Colpa's paraunitary diagonalisation of boson Hamiltonians: margin comments

1. Beside "take a quadratic Hamiltonian": the premises

A finite number N of boson modes obey [aᵢ, aⱼ†] = δᵢⱼ and [aᵢ, aⱼ] = 0, and act on the Fock space built on the vacuum |0⟩. On a matrix, * means complex conjugation, ᵀ transposition and † both together; on an operator, † means the adjoint. Matrices are listed row by row, and 1 also stands for a unit matrix. The Hamiltonian is normal ordered:

H = Σᵢⱼ (Aᵢⱼ aᵢ†aⱼ + ½ Bᵢⱼ aᵢ†aⱼ† + ½ Bᵢⱼ* aᵢaⱼ).  (1)

Hermiticity requires A = A†. Creation operators commute, so an antisymmetric part of B would drop out, and we take B = Bᵀ. Then B† = B*, and the 2N × 2N matrix

M = [[A, B], [B*, A*]]  (2)

is Hermitian. The last premise is that M is positive definite: x†Mx > 0 for every nonzero complex column x. The aim is to find bosons bₙ, energies wₙ and a constant E₀ with H = E₀ + Σₙ wₙ bₙ†bₙ.

2. Beside "write H in matrix form": where the trace comes from

Let Ψ be the column of the N operators aᵢ followed by the N operators aᵢ†, and let Ψ† be the row of their adjoints. In Ψ†MΨ the off-diagonal blocks give twice the pair terms of (1), and the upper left block gives the A term once. The lower right block gives operators in the opposite order. With Aᵢⱼ* = Aⱼᵢ and the commutator,

Σᵢⱼ Aᵢⱼ* aᵢaⱼ† = Σᵢⱼ Aⱼᵢ aⱼ†aᵢ + Tr A.

Hence Ψ†MΨ = 2H + Tr A, or

H = ½ Ψ†MΨ − ½ Tr A.  (3)

Define the block matrices σ₃ = [[1, 0], [0, −1]] and σ₁ = [[0, 1], [1, 0]]. Each squares to 1, and σ₁σ₃ = −σ₃σ₁. Multiplying by σ₁ on both sides exchanges block rows and block columns, so (2) has the symmetry

σ₁M*σ₁ = M.  (4)

3. Beside "the transformation must be canonical": two conditions

Put Ψ = TΦ with an invertible matrix T. The column Φ is to consist of N bosons bₙ followed by their adjoints, and this imposes two requirements.

The first concerns commutators. The original ones are summarised by [Ψₖ, Ψₗ†] = (σ₃)ₖₗ. If C is the corresponding matrix for Φ, linearity gives σ₃ = TCT†. Thus C = σ₃ is equivalent to

Tσ₃T† = σ₃.  (5)

Such a T is called paraunitary. Multiplying (5) by σ₃ on the right shows that σ₃T†σ₃ is a right inverse of T. A right inverse of a square matrix is also a left inverse, so

T⁻¹ = σ₃T†σ₃ and T†σ₃T = σ₃.  (6)

The second requirement is that the lower half of Φ be the adjoint of the upper half. Taking the adjoint of each entry of Ψ, while keeping it a column, gives σ₁Ψ. The same operation on Φ = T⁻¹Ψ gives (T*)⁻¹σ₁TΦ. This equals σ₁Φ when

T = σ₁T*σ₁.  (7)

In words, if column n of T is xₙ, column N + n must be σ₁xₙ*.

4. Beside "diagonalise σ₃M": why this matrix

Substitution in (3) replaces M by T†MT. Suppose that this is a real diagonal matrix Λ and that T is paraunitary. From (6), (T†)⁻¹ = σ₃Tσ₃, so MT = σ₃Tσ₃Λ. With D = σ₃M this reads

DT = Tσ₃Λ.  (8)

The columns of T must therefore be eigenvectors of D. The off-diagonal blocks of D are B and −B*, so D is not Hermitian when B ≠ 0. That its eigenvalues are real and its eigenvectors complete has to be proved.

5. Beside "factorise M": what positivity provides

A positive definite matrix can be written as

M = K†K.

One choice of K is the positive square root supplied by the spectral theorem; another is the upper triangular Cholesky factor. K is invertible because |det K|² = det M > 0. Now form

W = Kσ₃K† = K D K⁻¹.  (9)

The second equality holds because KDK⁻¹ = Kσ₃K†KK⁻¹. The first form shows that W is Hermitian and invertible. It therefore has a complete orthonormal set of eigenvectors, with real nonzero eigenvalues. The second form shows that D is similar to W. Hence D is diagonalisable and has the same real nonzero eigenvalues, with the same multiplicities.

6. Beside "the eigenvalues come in pairs": the count

From (4) and the anticommutation of σ₁ with σ₃ follows Dσ₁ = −σ₁D*. If Dx = λx with λ real, then

D(σ₁x*) = −σ₁(Dx)* = −λ σ₁x*.

The map x → σ₁x* is its own inverse and preserves linear independence. The eigenspaces of λ and −λ thus have equal dimension. Since zero is not an eigenvalue, N of the 2N eigenvalues, counted with multiplicity, are positive. Call them wₙ; the others are −wₙ. Writing w for the list of the wₙ, order them as

L = diag(w, −w), so that σ₃L = diag(w, w).

This order makes σ₃L positive, and its positive square root is the diagonal matrix of the √wₙ, each occurring twice.

7. Beside "let U diagonalise W": which U

An arbitrary unitary eigenvector matrix can violate (7). Take one mode with A = w > 0, B = 0 and K = √w·1. Then W = wσ₃ is diagonalised by U = diag(1, −1). The matrix T = diag(1, −1), which the formula of comment 8 would give, satisfies (5) and diagonalises M. But it makes Φ = (a, −a†), whose second entry is not the adjoint of the first.

The remedy is to choose half of U and construct the rest. Take N orthonormal eigenvectors yₙ of W with the eigenvalues wₙ; within a degenerate eigenspace any orthonormal basis will do. Put zₙ = K⁻¹yₙ. By (9) and M = K†K,

Dzₙ = wₙzₙ and zₘ†Mzₙ = δₘₙ.

Define the partners

y′ₙ = Kσ₁zₙ*.  (10)

By (9) and comment 6, Wy′ₙ = KDσ₁zₙ* = −wₙy′ₙ. By (4),

y′ₘ†y′ₙ = zₘᵀσ₁Mσ₁zₙ* = zₘᵀM*zₙ* = (zₘ†Mzₙ)* = δₘₙ.

Each y′ₘ is also orthogonal to each yₙ, since they belong to different eigenvalues of the Hermitian matrix W. The matrix U whose columns are the yₙ followed by the y′ₙ is therefore unitary, and

Kσ₃K† = ULU†.

8. Beside "one verifies that": the three checks

Colpa's matrix is

T = K⁻¹U(σ₃L)^(1/2).  (11)

Abbreviate S = (σ₃L)^(1/2). This matrix is real and diagonal, so it commutes with σ₃, and Sσ₃S = L. The first check is paraunitarity:

Tσ₃T† = K⁻¹ULU†(K†)⁻¹ = K⁻¹(Kσ₃K†)(K†)⁻¹ = σ₃.

This is (5), and T†σ₃T = σ₃ follows by (6). The second check uses KT = US:

T†MT = (KT)†(KT) = SU†US = diag(w, w).  (12)

For the third, column n of T is √wₙ zₙ, and by (10) column N + n is √wₙ σ₁zₙ*. This is (7). None of these steps requires the wₙ to be distinct.

The choice of K does not matter. If K′†K′ = M as well, then V = K′K⁻¹ obeys V†V = (K†)⁻¹MK⁻¹ = 1. Replacing K by VK turns W into VWV†, which is diagonalised by VU, and leaves K⁻¹U unchanged.

9. Beside "hence H is a sum of oscillators": the constant

Inserting (12) in (3) gives

H = ½ Σₙ wₙ(bₙ†bₙ + bₙbₙ†) − ½ Tr A.

Using bₙbₙ† = bₙ†bₙ + 1, we reach the result:

H = E₀ + Σₙ wₙ bₙ†bₙ, with E₀ = ½ Σₙ wₙ − ½ Tr A.  (13)

The wₙ are the N positive eigenvalues of σ₃M. The premises are those of comment 1: finite N, A = A†, B = Bᵀ and M positive definite.

To display the new operators, use (7) to write T = [[u, v*], [v, u*]] with N × N blocks u and v. Then Ψ = TΦ and its inverse from (6) read

aᵢ = Σₙ (uᵢₙbₙ + vᵢₙ* bₙ†),
bₙ = Σᵢ (uᵢₙ* aᵢ − vᵢₙ* aᵢ†).  (14)

The upper blocks of T†σ₃T = σ₃ and the upper left block of (5) give

u†u − v†v = 1, u†v* = v†u*, uu† − v*vᵀ = 1.  (15)

10. Beside "E₀ is the ground-state energy": the state exists

Each bₙ†bₙ has non-negative expectation values, so (13) makes E₀ a lower bound. It is attained if a normalisable state |G⟩ is annihilated by all the bₙ.

Since u†u = 1 + v†v is positive definite, u is invertible. By (14), the conditions bₙ|G⟩ = 0 become

aᵢ|G⟩ = Σⱼ Zᵢⱼ aⱼ†|G⟩, with Z = (u†)⁻¹v†.

They set the one-quantum component of |G⟩ to zero and fix the component with k + 1 quanta from that with k − 1. A solution is thus unique up to a factor. The second relation in (15) gives Z = v*(u*)⁻¹ = Zᵀ. Because aᵢ acts on a function of creation operators as the derivative with respect to aᵢ†, the solution is

|G⟩ = exp(½ Σᵢⱼ Zᵢⱼ aᵢ†aⱼ†)|0⟩.

The first relation in (15) gives ZZ† = 1 − (uu†)⁻¹, so every singular value t of Z is below 1. By Takagi's factorisation of a complex symmetric matrix, a unitary change of modes brings Z to diagonal form with these values as entries. Each mode then contributes to ⟨G|G⟩ the convergent factor

Σₖ (2k)! (t²/4)ᵏ/(k!)² = (1 − t²)^(−1/2),

where k runs from 0 to infinity. Their product is ⟨G|G⟩ = [det(1 − ZZ†)]^(−1/2) = |det u|, which is finite. Thus E₀ is the energy of a nondegenerate ground state. For finitely many modes, the Stone–von Neumann theorem makes the linear canonical transformation (14) a unitary map of Fock space. The number states built on |G⟩ with the bₙ† therefore form a complete basis, and (13) gives the whole spectrum.

Two consequences follow from (14). In the normalised ground state, ⟨aᵢ†aᵢ⟩ = Σₙ |vᵢₙ|². In the old vacuum, ⟨0|bₙ†bₙ|0⟩ = νₙ, where νₙ = Σᵢ |vᵢₙ|². Since (1) gives ⟨0|H|0⟩ = 0, the vacuum expectation value of (13) yields

E₀ = −Σₙ wₙνₙ ≤ 0.  (16)

11. Beside "M must be positive definite": the converse

If an invertible T gives T†MT = diag(w, w) with all wₙ > 0, then x†Mx = (T⁻¹x)† diag(w, w)(T⁻¹x) > 0 for every x ≠ 0. The premise is therefore necessary for (12) with positive energies, as well as sufficient.

One mode with real A and B separates the cases. Here M has the eigenvalues A ± B, and D² = (A² − B²)·1.

For A > |B|, the theorem gives w = √(A² − B²) and E₀ = ½(w − A).

For A = |B| > 0, D is nonzero but its square vanishes. It cannot be diagonalised, so by (8) no paraunitary T diagonalises M.

For |A| < |B|, the eigenvalues of D are imaginary, which again contradicts (8).

For A < −|B|, the eigenvalues of D are real, but M is negative definite. The state with k quanta has ⟨H⟩ = kA, which is unbounded below. A real spectrum of σ₃M thus does not establish the premise.

12. Beside "for example": magnon–phonon hybrids

The magnon–phonon problem of FePS₃ is represented here by a model with assumed parameters; the results belong to the model and not to the compound. The model is a two-sublattice easy-axis antiferromagnet with one uniform spin-deviation boson on each sublattice, a₁ and a₂, and one phonon, a₃:

H = (ε + h)a₁†a₁ + (ε − h)a₂†a₂ + J(a₁a₂ + a₁†a₂†) + Ω a₃†a₃ + g(a₁ + a₁† + a₂ + a₂†)(a₃ + a₃†).

Here ε = J + Δ. The assumed values are an exchange energy J = 8 meV, an anisotropy energy Δ = 9 meV, a Zeeman energy h = 1 meV, a phonon energy Ω = 14 meV and a coupling g = 0.5 meV. Comparison with (1) gives

A = [[ε + h, 0, g], [0, ε − h, g], [g, g, Ω]],
B = [[0, J, g], [J, 0, g], [g, g, 0]].

Both are real, so the orthogonal matrix (1/√2)[[1, 1], [1, −1]] brings M to the diagonal blocks A + B and A − B. Write A ± B = K±ᵀK±. Then

K = (1/√2)[[K₊, K₊], [K₋, −K₋]]

satisfies K†K = M, as block multiplication shows. Matching entries row by row gives the Cholesky factors

K₊ = [[k₁₁, k₁₂, k₁₃], [0, k₂₂, k₂₃], [0, 0, k₃₃]],
K₋ = [[k₁₁, −k₁₂, 0], [0, k₂₂, 0], [0, 0, √Ω]].

With w₀ = √(ε² − J²) = 15 meV, their entries are

k₁₁ = √(ε + h), k₁₂ = J/k₁₁, k₁₃ = 2g/k₁₁,
k₂₂ = √(w₀² − h²)/k₁₁, k₂₃ = (2g − k₁₂k₁₃)/k₂₂,
k₃₃ = √[Ω − 8g²Δ/(w₀² − h²)].

For positive J, Δ and Ω, positive definiteness amounts to positive radicands, that is, to |h| < w₀ and |g| < √[Ω(w₀² − h²)/(8Δ)]. The bound on the coupling is 6.60 meV, and the assumed values satisfy both conditions.

An independent equation for the energies comes from Dx = wx for a single eigenvalue w, with x = (u₁, u₂, u₃, v₁, v₂, v₃). Put q = u₃ + v₃ and s = u₁ + u₂ + v₁ + v₂. The six rows are

(ε + h − w)u₁ + Jv₂ = −gq, Ju₁ + (ε − h + w)v₂ = −gq,
(ε − h − w)u₂ + Jv₁ = −gq, Ju₂ + (ε + h + w)v₁ = −gq,
(Ω − w)u₃ = −gs, (Ω + w)v₃ = −gs.

Solving them in pairs gives

u₁ + v₂ = −2gΔq/[w₀² − (w − h)²],
u₂ + v₁ = −2gΔq/[w₀² − (w + h)²],
q = −2gΩs/(Ω² − w²).

Adding the first two, inserting the third and clearing denominators leaves

(w² − Ω²)[w² − (w₀ − h)²][w² − (w₀ + h)²] = 8g²ΩΔ(w² − w₀² + h²).  (17)

At g = 0 the positive roots are the phonon energy Ω and the magnon energies w₀ − h = 14 meV and w₀ + h = 16 meV. The assumed field thus puts the lower magnon in resonance with the phonon.

With the coupling included, diagonalising W and forming T from (10) and (11) gives the values below. The phonon weight of mode n is defined as pₙ = |u₃ₙ|² − |v₃ₙ|²; by the last relation in (15), the three weights sum to 1.

Mode 1: w₁ = 13.5713 meV, p₁ = 0.535, ν₁ = 0.02719.
Mode 2: w₂ = 14.3385 meV, p₂ = 0.429, ν₂ = 0.04084.
Mode 3: w₃ = 16.0695 meV, p₃ = 0.036, ν₃ = 0.06570.

These energies are the positive roots of (17). The resonant pair has become two hybrids split by 0.767 meV, each with a phonon weight between one third and two thirds. The third mode has a phonon weight below one tenth. The smallest ordinary eigenvalue of M is 8.94 meV, which lies below w₁ and is not an excitation energy.

The two lower branches w₁ and w₂ avoid each other near h = 1.0 meV, where the uncoupled magnon energy w₀ − h crosses the phonon energy Ω. The figure shows the three positive eigenvalues of σ₃M against the Zeeman energy h, with J = 8 meV, Δ = 9 meV, Ω = 14 meV and g = 0.5 meV held fixed. Beyond the resonance w₁ follows the falling magnon and w₂ levels off near the phonon energy, while w₃ rises away from both.

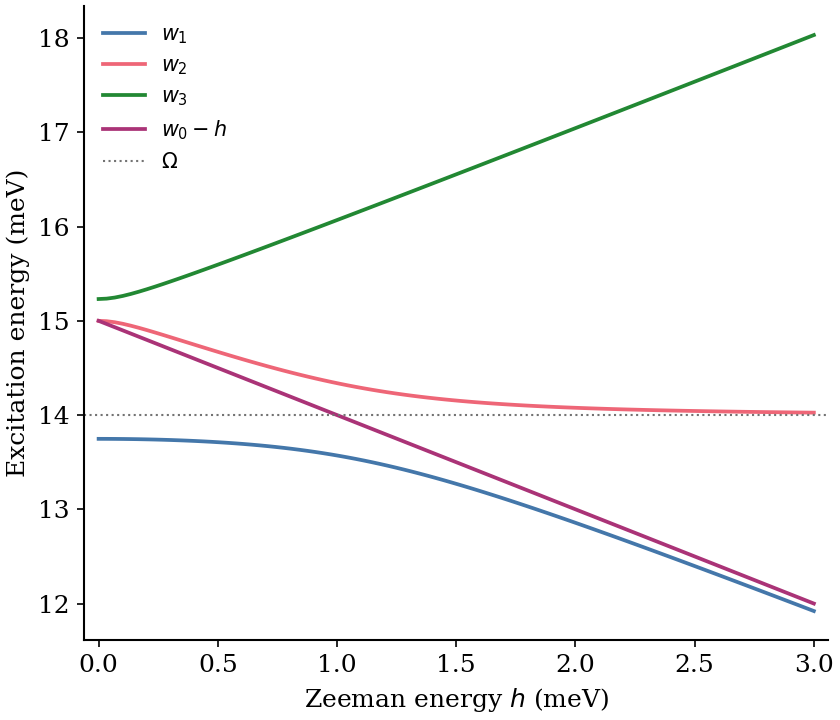

With Tr A = 48 meV, equation (13) gives E₀ = -2.0104 meV, and (16) gives the same value from the νₙ. At g = 0, equation (13) reduces to w₀ − ε = -2.0000 meV. The magnon–phonon coupling therefore lowers the model's ground-state energy by 0.0104 meV, and this ground state contains on average 0.0667 quanta of a₁, 0.0667 quanta of a₂ and 3.60 × 10⁻⁴ phonons.